An angular map of spin resonance fields shows where each defect orientation will absorb, so it can be used to choose a sample angle before any spectrum is taken. Suppose you want to find out whether the dangling bonds at an oxidized Si(111) surface all point along the interface normal, or whether some lie along the other three tetrahedral directions.

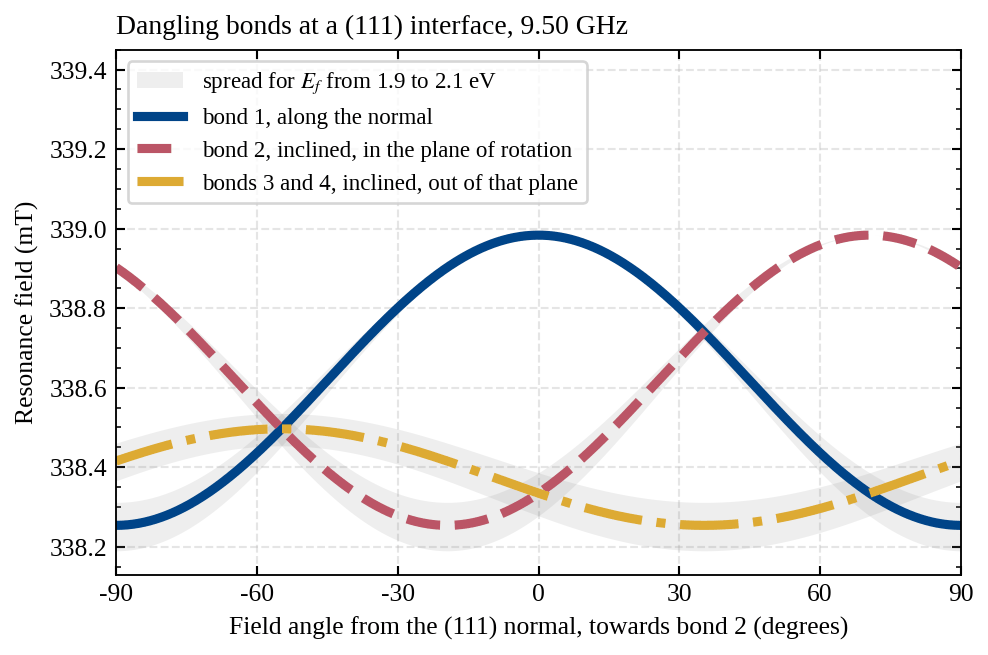

**1. Count bonds, not curves.** A vertical cut at your chosen angle gives the line positions in one spectrum. The yellow curve stands for two bond directions, so its line counts twice. Where curves cross, their lines merge. The map gives positions only; how many bonds of each kind exist is what the experiment must find.

**2. Find the cut that isolates your target.** You want bond 1 (blue) as far as possible from its nearest neighbour. Follow the gap beneath the blue maximum. At 0° the red and yellow curves cross, and the gap is about 0.65 mT. Turn either way and one of them climbs towards blue while blue itself falls, so the gap shrinks on both sides. Choose 0°. If all four directions were equally populated, the lower line would carry three times the intensity of the upper one; if only normal bonds exist, it would be absent.

**3. Use slopes to set the tolerance.** Between −10° and 10°, red rises by about 0.16 mT and yellow falls by about 0.08 mT. They therefore separate at roughly

$$\frac{0.16+0.08}{20}\approx 0.012\ \text{mT per degree}.$$

A 5° error in this plane splits the lower line by about 0.06 mT. The blue line hardly notices: with a full swing of 0.73 mT, it moves by only $0.73\sin^2 5^\circ\approx0.006$ mT. If the inclined bonds are present and their lines narrow enough, they are the better alignment gauge, even when bond 1 is the one you want to study.

**4. Read the grey bands as a second selection rule.** They show how far a line moves when $E_f$, the depth of the filled back-bond states below the dangling orbital, varies from 1.9 to 2.1 eV. The band closes at the top of the blue curve and is widest at the bottom. In this model, back-bond states change $g$ only for the field component perpendicular to the bond, so the spread grows as $\sin^2\theta$, where $\theta$ is the angle between field and bond.

If your purpose is instead to detect this disorder, look for a curve that is at its minimum and well clear of the others. Yellow offers this near 35°, where blue and red cross far above it. Its spread is about 0.12 mT, and because the curve is flat there, small tilts of sample or bond add little width. The band is a range of positions, not a predicted line shape; other sources of broadening come on top.

**5. Look for the cut where everything merges.** For a weak signal, you may prefer all four directions in one line. Find the angle left of zero where the three curves meet, and set the sample there. The field then lies along a cubic axis and makes the same angle with every bond, with $\cos^2\theta=1/3$. The common line should sit one third of the way up the blue curve's swing, which you can check on the vertical axis. The price is tighter alignment: blue and red cross steeply here, in opposite directions.

**6. Decide what carries over to your sample.** The crossing angles come from tetrahedral geometry and hold for identical axial centres with any two unequal principal $g$ values. The millitesla scale does not carry over. These curves come from a perturbation model with round parameters, in which only the central atom contributes to the $g$ shift. Measured values for the real axial centre are about 2.0014 along the bond and 2.0087 perpendicular to it. At 9.50 GHz these give a swing of about 1.23 mT. At 0° the inclined bonds have $\cos^2\theta=1/9$, so the usable gap is eight ninths of the swing:

$$\tfrac{8}{9}\times1.23\approx1.09\ \text{mT}.$$

For the original question, then, mount the sample with the field along the normal, and compare your linewidth with this larger gap rather than the one drawn.